## Worked problem: resistive cutoff frequency of a tunnel diode

### Statement

A germanium tunnel diode is biased on the falling part of its current–voltage curve, where the differential resistance of the junction is $-R_n$ with $R_n$ = 100 Ω. The junction capacitance, in parallel with $-R_n$, is $C$ = 1 pF. This pair is in series with a resistance $R_s$ and a lossless inductance $L_s$ of arbitrary value. Take an assumed $R_s$ = 5 Ω; the numerical results belong to this model circuit.

The signal is small enough for the circuit to be linear, the four elements are independent of frequency, and the external circuit holds the bias point steady.

(a) Derive and evaluate the resistive cutoff frequency $f_r$, below which the terminal impedance has a negative real part.

(b) Find the terminal resistance and the mean signal power delivered by the diode at 3 GHz and at 10 GHz, for a terminal current of amplitude 0.1 mA.

(c) Find the largest $f_r$ obtainable by varying $R_n$ at fixed $R_s$ and $C$.

(d) Which values of $R_n$ give a net negative resistance at 10 GHz? Can any do so at 20 GHz?

### Solution

Signals vary as $e^{j\omega t}$ with $\omega=2\pi f$, and phasors denote peak amplitudes. The current $I$ enters the positive terminal, so the diode absorbs the mean power $\tfrac12|I|^2\,\mathrm{Re}\,Z$, where $Z$ is its terminal impedance.

**(a) Cutoff frequency.** The junction admittance is $-1/R_n+j\omega C$. With the dimensionless frequency $x=\omega R_nC$,

$$
Z=R_s+j\omega L_s-\frac{R_n}{1-jx}
=R_s+j\omega L_s-\frac{R_n(1+jx)}{1+x^2}.
$$

The inductance enters the imaginary part alone, and the real part is

$$
\mathrm{Re}\,Z=R_s-\frac{R_n}{1+x^2}. \tag{1}
$$

This rises monotonically from $R_s-R_n$ at zero frequency towards $R_s$ at high frequency. A band of negative resistance therefore exists if and only if $R_n>R_s$. The band ends where $1+x^2=R_n/R_s$, that is, at

$$
f_r=\frac{1}{2\pi R_nC}\sqrt{\frac{R_n}{R_s}-1}. \tag{2}
$$

Since 1 Ω × 1 pF = 1 ps, the time constant is $R_nC$ = 100 ps, and $1/(2\pi R_nC)$ = 1.592 GHz. The resistance ratio is $R_n/R_s$ = 20, so

$$
f_r=1.592\ \mathrm{GHz}\times 4.359=6.94\ \mathrm{GHz}.
$$

**(b) Power balance.** The junction voltage $V_j=-IR_n/(1-jx)$ has $|V_j|^2=|I|^2R_n^2/(1+x^2)$. The negative resistance supplies the mean power $P_n=|V_j|^2/(2R_n)$, and the series resistance dissipates $P_s=\tfrac12|I|^2R_s$. The diode delivers the difference,

$$
P=P_n-P_s=\frac{|I|^2}{2}\left(\frac{R_n}{1+x^2}-R_s\right)
=-\frac{|I|^2}{2}\,\mathrm{Re}\,Z .
$$

For $|I|$ = 0.1 mA the values are:

| Quantity | At 3 GHz | At 10 GHz |
|---|---|---|
| $x$ | 1.88 | 6.28 |
| $R_n/(1+x^2)$ in Ω | 21.96 | 2.47 |
| $\mathrm{Re}\,Z$ in Ω | -16.96 | 2.53 |
| $P_n$ in nW | 109.8 | 12.4 |
| $P_s$ in nW | 25.0 | 25.0 |
| $P$ in nW | 84.8 | -12.6 |

The diode delivers signal power at the first frequency, which lies below $f_r$, and absorbs it at the second, which lies above. At fixed terminal current the capacitance reduces the junction voltage as the frequency rises, so $P_n$ falls while $P_s$ stays constant. The two are equal at $f_r$.

**(c) Upper bound.** Put $\omega_r=2\pi f_r$, square Eq. (2) and complete the square in $1/R_n$:

$$
(\omega_rC)^2=\frac{1}{R_nR_s}-\frac{1}{R_n^2}
=\frac{1}{4R_s^2}-\left(\frac{1}{R_n}-\frac{1}{2R_s}\right)^2. \tag{3}
$$

The subtracted square is non-negative and vanishes at $R_n=2R_s$. Hence $\omega_rC\le 1/(2R_s)$, or

$$
f_r\le f_b=\frac{1}{4\pi R_sC},\qquad\text{with equality at } R_n=2R_s. \tag{4}
$$

Here $R_sC$ = 5 ps, which gives $f_b$ = 15.9 GHz, reached at $R_n$ = 10 Ω. With $R_n$ = 100 Ω the cutoff is the fraction 0.436 of this bound.

**(d) Admissible junction resistances.** The condition $\mathrm{Re}\,Z<0$ is equivalent to $(\omega C)^2<1/(R_nR_s)-1/R_n^2$, by Eq. (1). Using the completed square of Eq. (3) and $\omega C=(f/f_b)/(2R_s)$ turns it into

$$
\left(\frac{1}{R_n}-\frac{1}{2R_s}\right)^2<\frac{1-(f/f_b)^2}{4R_s^2}. \tag{5}
$$

For $f<f_b$ define $q=\sqrt{1-(f/f_b)^2}$. Taking the square root and inverting gives

$$
\frac{2R_s}{1+q}<R_n<\frac{2R_s}{1-q}.
$$

At 10 GHz, $q$ = 0.778, so $R_n$ must lie between 5.62 Ω and 45.0 Ω. The given 100 Ω lies above this interval, in agreement with the positive terminal resistance found in (b).

The interval that follows from Eq. (5) can be read from a plot of the cutoff $f_r$ of Eq. (2) against $R_n$, at fixed $R_s$ = 5 Ω and $C$ = 1 pF. The curve rises from zero at $R_n=R_s$ to its maximum $f_b$ = 15.9 GHz at $R_n=2R_s$, and then falls. It lies above the horizontal line at $f$ = 10 GHz only between the vertical lines at 5.62 Ω and 45.0 Ω, where the diode has a net negative resistance at that frequency.

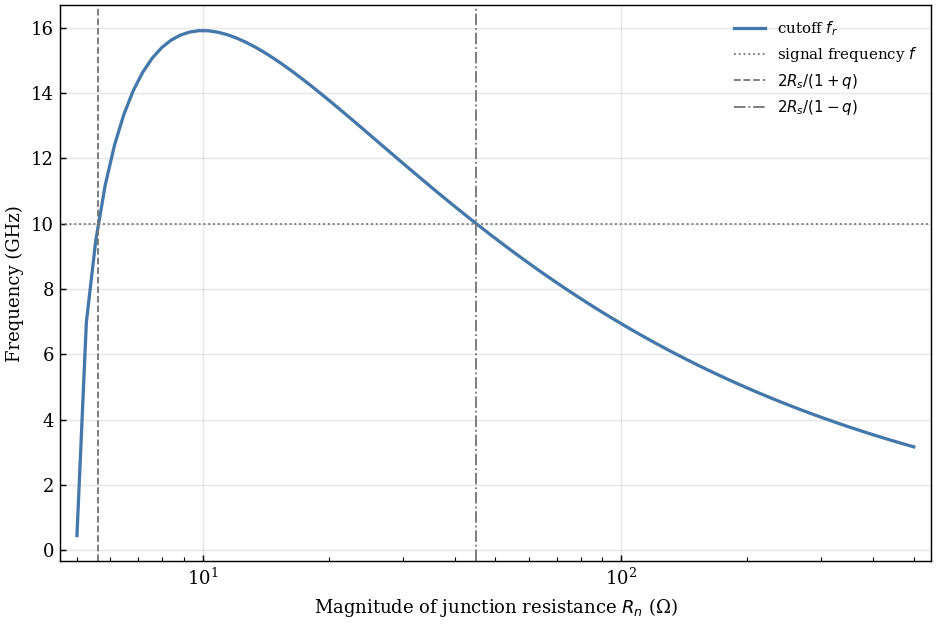

As $f$ approaches $f_b$, the interval shrinks to the point $2R_s$. At 20 GHz, which exceeds $f_b$, the right side of Eq. (5) is negative and no $R_n$ satisfies it. By Eq. (4), a net negative resistance at that frequency with the same capacitance requires a series resistance below $1/(4\pi fC)$ = 3.98 Ω.